\section{Side-to-end growth ratio under opposed angled ion beams}

Two opposed ion beams tilted along a slot lengthen it by etching its ends. Azimuth spread also sends ions into the sides, so the slot widens. For equal doses and a small Gaussian azimuth spread of standard deviation $s$, in radians, the displacement of each side wall divided by that of each end wall is
\begin{equation}
\rho\equiv\frac{u_{\rm side}}{u_{\rm end}}
\simeq s\sqrt{\frac{2}{\pi}}\,
\frac{Y_{\rm side}}{Y_{\rm end}} .
\label{eq:result}
\end{equation}
Here $Y$ is the volume removed per incident ion, averaged over the ions that strike the wall in question. The derivation counts the ions reaching each wall, converts the count into a displacement, and then takes the limit of small $s$.

\subsection{Premises and conventions}

The slot has vertical, flat walls. Its long axis is $x$, its width lies along $y$, and $z$ points up out of the wafer. The two \emph{end walls} have normals along $\pm x$; the two \emph{side walls} have normals along $\pm y$. A wall displacement $u$ is positive when the wall recedes into the solid, so that the opening grows.

\begin{enumerate}
\item Both beams have the same polar tilt $\theta$ from the wafer normal, with $0<\theta<\pi/2$. Their mean horizontal directions are $+x$ and $-x$.
\item Each beam delivers the same fluence $D$. This is the number of ions per unit area perpendicular to their direction of travel, summed over all directions in the beam.
\item The azimuth deviation $\varphi$ from the mean direction has the density
\begin{equation}
p(\varphi)=\frac{1}{s\sqrt{2\pi}}\,
\exp\!\left(-\frac{\varphi^2}{2s^2}\right),
\qquad -\infty<\varphi<\infty .
\label{eq:gauss}
\end{equation}
Angles that differ by $2\pi$ denote the same direction. The fluence in the interval $d\varphi$ is $D\,p(\varphi)\,d\varphi$.
\item There is no shadowing: every ray travelling towards the exposed face of a wall reaches it. There are no reflections: an ion acts at its first impact and nowhere else.
\item Material is removed through ion impacts. The yield $Y$ is the net removed volume per incident ion and depends on the angle of incidence, but not on the accumulated dose.
\end{enumerate}

The spread $s$ is an angle in the wafer plane. It differs from the angle $\delta$ between a ray and the vertical plane containing the slot axis. The two are related by the $y$ component of the unit direction vector:
\begin{equation}
\sin\delta=\sin\theta\,\sin\varphi .
\end{equation}
For small angles $\delta\simeq\varphi\sin\theta$. A spread $s_\delta$ specified for $\delta$ must therefore be converted to $s=s_\delta/\sin\theta$ before it enters \eqref{eq:result}.

\subsection{Step 1: ions reaching each wall}

The unit direction vectors of ions in the two beams are
\begin{equation}
\mathbf d_{+}=
\begin{pmatrix}
\sin\theta\cos\varphi\\
\sin\theta\sin\varphi\\
-\cos\theta
\end{pmatrix},
\qquad
\mathbf d_{-}=
\begin{pmatrix}
-\sin\theta\cos\varphi\\
-\sin\theta\sin\varphi\\
-\cos\theta
\end{pmatrix}.
\label{eq:directions}
\end{equation}
The second vector follows from the first by adding $\pi$ to the azimuth.

Let $\mathbf n$ be the unit normal of a wall, pointing into the solid. A wall area $A$ presents the projected area $A\,\mathbf d\cdot\mathbf n$ to a ray with $\mathbf d\cdot\mathbf n>0$. A ray with $\mathbf d\cdot\mathbf n\leq0$ does not strike the exposed face. The number of ions per unit wall area is thus the fluence multiplied by $(\mathbf d\cdot\mathbf n)_+$, where $(v)_+=\max(v,0)$.

For the side wall at positive $y$, $\mathbf n=\hat{\mathbf y}$. Adding the two beams gives
\begin{align}
\Gamma_{\rm side}
&=D\sin\theta\int_{-\infty}^{\infty}p(\varphi)
\left[(\sin\varphi)_+ +(-\sin\varphi)_+\right]d\varphi
\nonumber\\
&=D\sin\theta\,\langle|\sin\varphi|\rangle .
\label{eq:side-flux}
\end{align}
The last line uses $(v)_+ +(-v)_+=|v|$, and angle brackets denote an average over $p$. The wall at negative $y$ exchanges the two terms and receives the same number.

For the end wall at positive $x$, $\mathbf n=\hat{\mathbf x}$, and the same steps give
\begin{equation}
\Gamma_{\rm end}
=D\sin\theta\,\langle|\cos\varphi|\rangle .
\label{eq:end-flux}
\end{equation}
The opposite end wall again receives the same number.

These expressions fix the factor of two. For small deviations, an end wall is served by one beam. A side wall is served by both beams, but by half of the azimuth distribution of each. The two halves add up to one full average of $|\sin\varphi|$.

A uniform azimuth distribution checks the counting. With $p=1/(2\pi)$ over one full turn, both averages equal $2/\pi$. All four walls then receive equal numbers of ions per unit area, as rotational symmetry requires.

\subsection{Step 2: from ion count to displacement}

Let $N$ ions strike a wall of area $A$. They remove the volume $NY$, where $Y$ is their mean yield. A uniform recession by $u$ removes $Au$. Equating the volumes gives
\begin{equation}
u=\frac{N}{A}\,Y=\Gamma Y .
\label{eq:volume}
\end{equation}
The ion count per area and the angles of incidence are the same at every point of a flat wall, so the wall moves parallel to itself. Its orientation stays fixed during the etch, and \eqref{eq:volume} holds for the accumulated dose.

When the yield varies with angle, $Y$ must be weighted by the number of ions arriving at each angle. Let $\mu=\mathbf d\cdot\mathbf n$ be the cosine of the angle of incidence and $y(\mu)$ the yield at that angle. The two means are
\begin{align}
Y_{\rm side}&=
\frac{\left\langle y(\sin\theta|\sin\varphi|)\,
|\sin\varphi|\right\rangle}
{\langle|\sin\varphi|\rangle},
\label{eq:yside}\\
Y_{\rm end}&=
\frac{\left\langle y(\sin\theta|\cos\varphi|)\,
|\cos\varphi|\right\rangle}
{\langle|\cos\varphi|\rangle}.
\label{eq:yend}
\end{align}
With these definitions, \eqref{eq:side-flux}, \eqref{eq:end-flux} and \eqref{eq:volume} give
\begin{equation}
\rho=
\frac{\langle|\sin\varphi|\rangle}
{\langle|\cos\varphi|\rangle}\,
\frac{Y_{\rm side}}{Y_{\rm end}} .
\label{eq:full}
\end{equation}
This form holds for any $s$ within the premises. The fluence $D$ and the common projection factor $\sin\theta$ have cancelled. The tilt can still enter through the two yields.

\subsection{Step 3: the small-spread limit}

Elementary inequalities replace the trigonometric averages by Gaussian moments. For $\varphi\geq0$, integrating $|\cos t|\leq1$ from zero to $\varphi$ gives $|\sin\varphi|\leq\varphi$. Integrating $\sin t\leq t$ gives $1-\cos\varphi\leq\varphi^2/2$. One further integration gives $\varphi-\sin\varphi\leq\varphi^3/6$. Since an absolute value is at least as large as the quantity inside it, and since all the functions below are even, for every real $\varphi$
\begin{align}
|\varphi|-\frac{|\varphi|^3}{6}
&\leq|\sin\varphi|\leq|\varphi|,
\label{eq:sinbound}\\
1-\frac{\varphi^2}{2}
&\leq|\cos\varphi|\leq1 .
\label{eq:cosbound}
\end{align}

The first absolute moment follows from the substitution $v=\varphi^2/(2s^2)$, for which $\varphi\,d\varphi=s^2\,dv$:
\begin{align}
\langle|\varphi|\rangle
&=\frac{2}{s\sqrt{2\pi}}
\int_0^\infty\varphi\,e^{-\varphi^2/(2s^2)}\,d\varphi
\nonumber\\
&=\frac{2s}{\sqrt{2\pi}}\int_0^\infty e^{-v}\,dv
=s\sqrt{\frac{2}{\pi}} .
\label{eq:first}
\end{align}
The same substitution turns the third absolute moment into
\begin{equation}
\langle|\varphi|^3\rangle
=\frac{2s}{\sqrt{2\pi}}\int_0^\infty 2s^2v\,e^{-v}\,dv
=2s^3\sqrt{\frac{2}{\pi}},
\label{eq:third}
\end{equation}
because $\int_0^\infty v e^{-v}dv=1$. The second moment is the variance, $\langle\varphi^2\rangle=s^2$.

Averaging \eqref{eq:sinbound} and \eqref{eq:cosbound} now gives
\begin{align}
s\sqrt{\frac{2}{\pi}}\left(1-\frac{s^2}{3}\right)
&\leq\langle|\sin\varphi|\rangle
\leq s\sqrt{\frac{2}{\pi}},
\label{eq:avgsin}\\
1-\frac{s^2}{2}
&\leq\langle|\cos\varphi|\rangle\leq1 .
\label{eq:avgcos}
\end{align}
For $s^2<2$ the lower bound in \eqref{eq:avgcos} is positive. Dividing the bounds gives
\begin{equation}
s\sqrt{\frac{2}{\pi}}\left(1-\frac{s^2}{3}\right)
\leq
\frac{\langle|\sin\varphi|\rangle}
{\langle|\cos\varphi|\rangle}
\leq
\frac{s\sqrt{2/\pi}}{1-s^2/2} .
\label{eq:ratio-bounds}
\end{equation}
Both bounds approach $s\sqrt{2/\pi}$ as $s\to0$, with relative corrections of order $s^2$. Inserting this limit into \eqref{eq:full} proves \eqref{eq:result}.

The plot below compares the full ratio $\langle|\sin\varphi|\rangle/\langle|\cos\varphi|\rangle$, which does not depend on the tilt, with its small-spread limit; the spread is shown in degrees. The full ratio follows the straight line at small spread and rises slightly above it at moderate spread. At large spread it levels off towards one, the value for a uniform azimuth distribution, while the straight line continues past it.

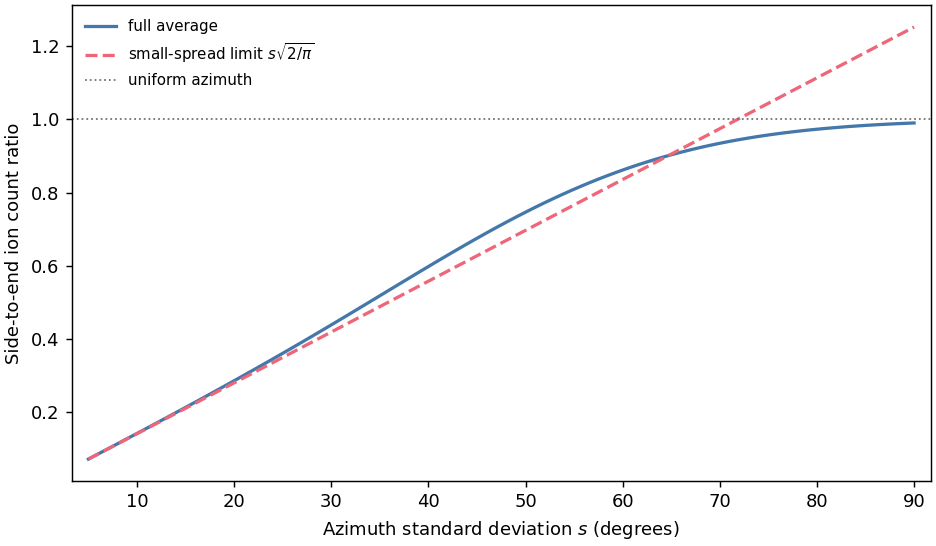

\subsection{What the yield ratio contains}

An ion meets a side wall at the incidence cosine $\sin\theta|\sin\varphi|$, which tends to zero with $\varphi$. Side-wall impacts therefore become grazing as the spread shrinks. If the yield depends on angle, $Y_{\rm side}$ can itself depend on $s$, and $\rho$ need not be proportional to $s$.

A power law shows the effect. Take $y(\mu)=Y_0\mu^q$ with $q\geq0$. The side displacement is proportional to $\langle|\sin\varphi|^{q+1}\rangle$ and the end displacement to $\langle|\cos\varphi|^{q+1}\rangle$, with the same prefactor $DY_0\sin^{q+1}\theta$. Write $\varphi=st$, where $t$ has a standard normal distribution. As $s\to0$, $(|\sin st|/s)^{q+1}$ tends to $|t|^{q+1}$ and is bounded by it. Since $|t|^{q+1}$ has a finite average, dominated convergence allows the limit to be taken inside the average. The end average tends to one in the same way. Hence, using $v=t^2/2$,
\begin{align}
\rho&\simeq s^{q+1}\,\langle|t|^{q+1}\rangle
\nonumber\\
&=s^{q+1}\,\frac{2}{\sqrt{2\pi}}
\int_0^\infty(2v)^{q/2}e^{-v}\,dv
\nonumber\\
&=s^{q+1}\,\frac{2^{(q+1)/2}}{\sqrt{\pi}}\,
\Gamma\!\left(1+\frac q2\right).
\label{eq:power}
\end{align}
Here $\Gamma(\cdot)$ with an argument is the gamma function, while $\Gamma_{\rm side}$ and $\Gamma_{\rm end}$ are ion counts per area.

For $q=0$ the yield is independent of angle and \eqref{eq:power} returns $s\sqrt{2/\pi}$. For $q=1$ it gives $\rho\simeq s^2$. This agrees with \eqref{eq:result}: the weighted mean \eqref{eq:yside} then gives $Y_{\rm side}/Y_{\rm end}\simeq s\sqrt{\pi/2}$, which supplies the second factor of $s$. A yield ratio determined at one spread must therefore not be carried over to another spread without knowing $y(\mu)$.

\subsection{What unequal doses change}

Let the beams travelling towards $+x$ and $-x$ have fluences $D_+$ and $D_-$, with everything else unchanged. Since $p$ is even, each beam contributes half of $\langle|\sin\varphi|\rangle$ to each side wall. To leading order in $s$,
\begin{align}
u_{\rm side}&\simeq
\frac{D_+ +D_-}{2}\,\sin\theta\,
s\sqrt{\frac{2}{\pi}}\,Y_{\rm side},\\
u_{{\rm end},\pm}&\simeq
D_\pm\sin\theta\,Y_{\rm end}.
\end{align}
The two ends now move by different amounts, so the slot centre shifts by $(u_{{\rm end},+}-u_{{\rm end},-})/2$ along $x$. The total growth in width divided by the total growth in length is
\begin{equation}
\frac{2u_{\rm side}}{u_{{\rm end},+}+u_{{\rm end},-}}
\simeq s\sqrt{\frac{2}{\pi}}\,
\frac{Y_{\rm side}}{Y_{\rm end}} .
\end{equation}
Dose imbalance thus enters the placement of the slot, but not this ratio of total growths. Equal doses are needed for \eqref{eq:result} to hold at each end wall separately.

\subsection{Numerical illustration: a silicon nitride slot}

Consider a model slot in silicon nitride exposed to reactive fluorocarbon ions. The azimuth standard deviation is 5$^\circ$, the polar tilt is 30$^\circ$, and each beam delivers 1000~ions per nm$^2$ perpendicular to its direction of travel. The slot starts 60~nm long and 20~nm wide. The mean yields at this tilt and spread are assumed to be $Y_{\rm end}=$ 0.02~nm$^3$ and $Y_{\rm side}=$ 0.01~nm$^3$ per ion. The displacements below are results of this model.

First convert the spread to radians: $s=$ 0.08727. The geometric factor is then $s\sqrt{2/\pi}=$ 0.06963. Numerical averaging of the full trigonometric expressions gives $\langle|\sin\varphi|\rangle/\langle|\cos\varphi|\rangle=$ 0.06972. The two factors differ by 0.13\% of the small-spread value.

The assumed yield ratio is 0.500, so \eqref{eq:result} gives
\begin{equation}
\rho\simeq s\sqrt{\frac{2}{\pi}}\,
\frac{Y_{\rm side}}{Y_{\rm end}}
=\text{0.0348} .
\end{equation}
To leading order, each end wall moves by $D\sin\theta\,Y_{\rm end}=$ 10~nm. Each side wall moves by $\rho\,u_{\rm end}=$ 0.348~nm. Two walls move in each direction, which gives the following dimensions:

\begin{center}
\begin{tabular}{lccc}
\hline
Dimension & Before (nm) & Growth (nm) & After (nm)\\
\hline
Length & 60 & 20 & 80\\
Width & 20 & 0.696 & 20.7\\
\hline
\end{tabular}
\end{center}

For this model slot, each nanometre of length growth is accompanied by 0.0348~nm of width growth.